# Kink of the quartic double well and its action: solution key

**Conventions for all problems.** A particle of mass $m$ moves on a line in the potential

$$V(x)=\frac{m\omega^2}{8a^2}\,(x^2-a^2)^2,\qquad m,\omega,a>0 .$$

Imaginary time $\tau$ is defined by $t=-i\tau$, and a dot means $d/d\tau$. A prime on a function of position means the derivative with respect to position. A path $x(\tau)$ enters the imaginary-time path integral with the weight $e^{-S[x]/\hbar}$, where

$$S[x]=\int_{-\infty}^{\infty}\left[\frac m2\,\dot x^2+V(x)\right]d\tau .$$

The imaginary-time interval is infinite. A kink is a stationary path of $S$ with $x\to-a$ for $\tau\to-\infty$, $x\to+a$ for $\tau\to+\infty$, and $\dot x\to0$ at both ends.

## Problem 1: Reading the potential

Find the minima of $V$, the angular frequency of small real-time oscillations about them, and the barrier height $V_0$ between them.

### Solution

The potential is a square with a positive prefactor, so $V\ge0$, and $V=0$ holds at $x=\pm a$ and nowhere else. These two points are the minima. Differentiating twice gives

$$V'(x)=\frac{m\omega^2}{2a^2}\,x\,(x^2-a^2),\qquad V''(x)=\frac{m\omega^2}{2a^2}\,(3x^2-a^2).$$

At the minima $V''(\pm a)=m\omega^2$. The real-time equation for a small displacement $\delta$ is therefore $m\,d^2\delta/dt^2=-m\omega^2\delta$, and the angular frequency is $\omega$.

The remaining stationary point is $x=0$. There $V''(0)=-m\omega^2/2<0$, so it is the top of the barrier, with height

$$V_0=V(0)=\frac{m\omega^2a^2}{8}.$$

## Problem 2: From second order to first order

Derive the equation of motion in imaginary time. Show that a kink obeys

$$\dot x=\frac{\omega}{2a}\,(a^2-x^2).$$

### Solution

Vary the path by $\delta x(\tau)$, which vanishes at both ends. After one integration by parts,

$$\delta S=\int_{-\infty}^{\infty}\left[-m\ddot x+V'(x)\right]\delta x\,d\tau .$$

Stationarity for every $\delta x$ requires $m\ddot x=V'(x)$. This is Newton's equation in the inverted potential $-V$.

Multiplying by $\dot x$ gives a conserved quantity:

$$\frac{d}{d\tau}\left[\frac m2\,\dot x^2-V(x)\right]=0 .$$

For $\tau\to-\infty$ both $\dot x$ and $V$ tend to zero, so the constant is zero. Hence

$$\dot x^2=\frac{2V(x)}{m}=\left[\frac{\omega}{2a}(a^2-x^2)\right]^2 .$$

It remains to fix the sign of the root. Suppose the path reached $x=a$ or $x=-a$ at a finite $\tau$. Then $\dot x=0$ at that instant, and $V'=0$ there as well. The constant path has the same position and velocity, so by the uniqueness theorem for the second-order equation the path would be constant. A kink is not constant, so it never touches $\pm a$.

Since it connects $-a$ to $+a$, it passes through the open interval $-a<x<a$ and stays inside it for all $\tau$. In this interval $\dot x$ does not vanish, so by continuity it keeps one sign. The path rises from $-a$ to $+a$, which selects the positive sign and gives the stated equation.

## Problem 3: The kink

Solve the first-order equation. State how the path approaches $+a$.

### Solution

Separate the variables and let $\tau_0$ be the instant at which $x=0$:

$$\int_0^{x}\frac{dy}{a^2-y^2}=\frac1a\,\operatorname{artanh}\frac xa=\frac{\omega}{2a}(\tau-\tau_0).$$

Solving for $x$ yields

$$\boxed{x(\tau)=a\tanh\frac{\omega(\tau-\tau_0)}{2}}$$

The centre $\tau_0$ is free because neither $V$ nor the infinite interval singles out an instant.

As a check, put $u=\omega(\tau-\tau_0)/2$. Then $\dot x=(a\omega/2)\,\mathrm{sech}^2u$, and a second differentiation gives

$$m\ddot x=-\frac{m\omega^2a}{2}\tanh u\,\mathrm{sech}^2u .$$

Inserting $x=a\tanh u$ in $V'(x)$, with $x^2-a^2=-a^2\,\mathrm{sech}^2u$, gives the same expression.

For the approach to the right-hand well, rewrite the hyperbolic tangent in exponentials:

$$a-x(\tau)=\frac{2a}{1+e^{\omega(\tau-\tau_0)}}\;\longrightarrow\;2a\,e^{-\omega(\tau-\tau_0)}\qquad(\tau\to\infty).$$

The distance to the minimum decays at the rate $\omega$, the angular frequency found in Problem 1.

## Problem 4: The action

(a) Show that the action of the kink is $S_0=\int_{-a}^{a}\sqrt{2mV}\,dx$ and evaluate it.

(b) Express $S_0$ through $V_0$ and $\omega$.

(c) Find the fraction of $S_0$ that accumulates in the window $|\tau-\tau_0|\le T$.

### Solution

**(a)** The conserved quantity is zero, so $V=m\dot x^2/2$ along the kink. The two terms of the integrand are equal, and their sum is $m\dot x^2$. The kink rises monotonically, so $x$ can replace $\tau$ as the integration variable:

$$S_0=\int_{-\infty}^{\infty}m\dot x^2\,d\tau=\int_{-a}^{a}m\dot x\,dx=\int_{-a}^{a}\sqrt{2mV(x)}\,dx .$$

Between the wells $\sqrt{2mV}=(m\omega/2a)(a^2-x^2)$, which gives

$$S_0=\frac{m\omega}{2a}\left[a^2x-\frac{x^3}{3}\right]_{-a}^{a}=\frac{m\omega}{2a}\cdot\frac{4a^3}{3},$$

$$\boxed{S_0=\frac23\,m\omega a^2}$$

**(b)** From Problem 1, $m\omega a^2=8V_0/\omega$. Therefore

$$\boxed{S_0=\frac{16\,V_0}{3\,\omega}}$$

**(c)** With $u=\omega(\tau-\tau_0)/2$ the integrand is $m\dot x^2=(m\omega^2a^2/4)\,\mathrm{sech}^4u$, and $d\tau=2\,du/\omega$. The antiderivative of $\mathrm{sech}^4u$ is $\tanh u-\tfrac13\tanh^3u$. Writing $\theta=\tanh(\omega T/2)$, the action in the window is

$$S_T=m\omega a^2\left(\theta-\frac{\theta^3}{3}\right),\qquad \frac{S_T}{S_0}=\frac{3\theta-\theta^3}{2}.$$

For $T\to\infty$, $\theta\to1$ and the fraction tends to 1, which confirms (a) by an integral over time. For $T=2/\omega$ the fraction is 0.922.

## Problem 5: The kink minimises the action

(a) Show that no continuous, piecewise differentiable path from $-a$ to $+a$ has an action below $S_0$.

(b) Test the bound on the trial paths $x=a\tanh(\kappa\tau)$ with $\kappa>0$.

### Solution

**(a)** Define

$$W(x)=\frac{m\omega}{2a}\left(a^2x-\frac{x^3}{3}\right),\qquad W'(x)=\frac{m\omega}{2a}(a^2-x^2).$$

Then $V=W'^2/(2m)$ for every $x$, outside the wells as well as between them. Completing the square gives

$$\frac m2\dot x^2+V=\frac m2\left(\dot x-\frac{W'}{m}\right)^2+\dot x\,W'(x).$$

The last term is $dW/d\tau$, so its integral depends on the end points alone:

$$S[x]=\frac m2\int_{-\infty}^{\infty}\left(\dot x-\frac{W'}{m}\right)^2d\tau+W(a)-W(-a).$$

The end-point term equals $\tfrac23m\omega a^2=S_0$, and the integral is not negative. Hence $S[x]\ge S_0$. Equality requires $\dot x=W'/m$, which is the first-order equation of Problem 2, and its solutions from $-a$ to $+a$ are the kinks of Problem 3.

**(b)** The integral $\int_{-\infty}^{\infty}\mathrm{sech}^4(\kappa\tau)\,d\tau=4/(3\kappa)$ follows from the antiderivative in Problem 4. The kinetic and potential parts then add to

$$S(\kappa)=\frac23ma^2\kappa+\frac{m\omega^2a^2}{6\kappa}=S_0+\frac{2ma^2}{3\kappa}\left(\kappa-\frac\omega2\right)^2 .$$

The excess over $S_0$ is not negative, and it vanishes at $\kappa=\omega/2$, the value of the kink.

## Problem 6: The rf-SQUID at half a flux quantum

A superconducting loop is closed by one Josephson junction with critical current $I_c$ and capacitance $C$. The loop has inductance $L$, and dissipation is left out of the model. Let $e>0$ be the elementary charge, $k=\hbar/(2e)$ and $\Phi_0=2\pi k$. With total flux $\Phi$ and applied flux $\Phi_x$, the imaginary-time Lagrangian is

$$\mathcal L=\frac C2\dot\Phi^2+\frac{(\Phi-\Phi_x)^2}{2L}-kI_c\cos\frac{\Phi}{k}.$$

Set $\Phi_x=\Phi_0/2$ and $\Phi=\Phi_0/2+k\varphi$. Keep the potential through order $\varphi^4$ and find $a$, $\omega$, $V_0$ and $S_0$ for $\beta=LI_c/k>1$.

### Solution

The shift by $\Phi_0/2=\pi k$ reverses the sign of the cosine. With $E_J=kI_c$ and $M=Ck^2$,

$$\mathcal L=\frac M2\dot\varphi^2+U(\varphi),\qquad U=E_J\left[\cos\varphi+\frac{\varphi^2}{2\beta}\right].$$

The coordinate $\varphi$ is dimensionless, so $M$ takes the place of $m$ and has the unit of energy times time squared.

Put $\epsilon=1-1/\beta$, which is positive for $\beta>1$. Expanding the cosine through fourth order and completing the square gives

$$\frac{U}{E_J}\simeq1-\frac{\epsilon\varphi^2}{2}+\frac{\varphi^4}{24}=\frac{(\varphi^2-6\epsilon)^2}{24}+1-\frac{3\epsilon^2}{2}.$$

The constant is subtracted so that the minima lie at zero energy. Comparison with $M\omega^2(\varphi^2-a^2)^2/(8a^2)$ gives $a^2=6\epsilon$ and $M\omega^2/(8a^2)=E_J/24$, so

$$a=\sqrt{6\epsilon},\qquad \omega=\sqrt{\frac{2\epsilon E_J}{M}},\qquad V_0=\frac32\,\epsilon^2E_J .$$

The action from Problem 4 becomes

$$\boxed{S_0=\frac23M\omega a^2=4\epsilon M\omega=4\,\epsilon^{3/2}\sqrt{2E_JM}}$$

The second form, $16V_0/(3\omega)=8\epsilon^2E_J/\omega$, agrees with this because $\epsilon E_J=M\omega^2/2$.

In terms of flux, the kink is

$$\Phi(\tau)=\frac{\Phi_0}{2}+\frac{a\,\Phi_0}{2\pi}\tanh\frac{\omega(\tau-\tau_0)}{2}.$$

## Problem 7: Numbers for a model loop

Take the assumed values $\beta=$ 1.25, $I_c=$ 2 µA and $C=$ 50 fF.

(a) Evaluate the quartic kink and its weight.

(b) Compare its action with that of the full cosine potential.

(c) The inductance is lowered at fixed $I_c$ and $C$ until $\epsilon$ is halved. Find the new $\beta$ and the new quartic action.

### Solution

**(a)** The formulas of Problem 6 give:

| Quantity | Value |
|---|---|
| $\epsilon$ | 0.200 |
| $a$ | 1.10 |
| Flux between the minima, $a\Phi_0/\pi$ | 0.349 $\Phi_0$ |
| $\omega$ | 220 ns$^{-1}$ |
| $V_0$ | 0.246 meV |
| $2/\omega$ | 9.07 ps |
| $S_0/\hbar$ | 9.06 |

The weight $e^{-S_0/\hbar}$ of the kink is 1.2 × 10⁻⁴. By Problem 4(c), the fraction 0.922 of the action accumulates within $2/\omega$ on either side of the centre.

**(b)** The stationary points of the full potential satisfy $\varphi=\beta\sin\varphi$. On $0<\varphi<\pi$ the ratio $\sin\varphi/\varphi$ falls monotonically from 1 to 0, so there is one root $\varphi_m$. For $\varphi\ge\pi$ there is none, because $\beta<\pi$. Since $U''(0)=-\epsilon E_J<0$, the origin is a maximum and $\pm\varphi_m$ are the minima.

Measuring energy from $U(\varphi_m)$, the zero-energy argument of Problem 4(a) applies unchanged:

$$S_{\cos}=\sqrt{2ME_J}\int_{-\varphi_m}^{\varphi_m}\sqrt{\cos\varphi-\cos\varphi_m+\frac{\varphi^2-\varphi_m^2}{2\beta}}\;d\varphi .$$

Numerical solution gives $\varphi_m=$ 1.13 and $S_{\cos}/\hbar=$ 9.51. For these parameters the full potential has the larger action, by 5.0 percent of $S_0$.

How far can $\beta$ be raised before the quartic action departs visibly from that of the full potential? The plot shows both actions in units of $\hbar$ against $\beta$, with $I_c=$ 2 µA and $C=$ 50 fF held fixed, so that only the inductance varies. The curves lie close together at the lower end of the range and separate as $\beta$ grows, with the full cosine potential giving the larger action throughout.

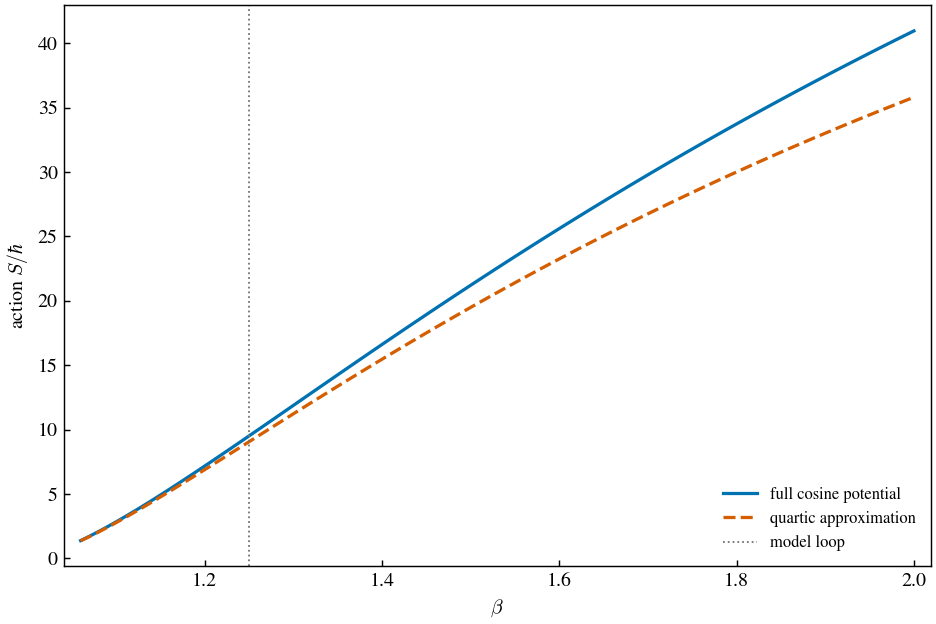

**(c)** From $\epsilon=1-1/\beta$, the new value is $\beta=1/(1-\epsilon/2)$ with the old $\epsilon$ on the right, which gives 1.11. Both $E_J$ and $M$ are unchanged, so $S_0\propto\epsilon^{3/2}$ and the action falls by the factor $2^{3/2}$. The result is $S_0/\hbar=$ 3.20, and the weight of the kink rises to 0.041.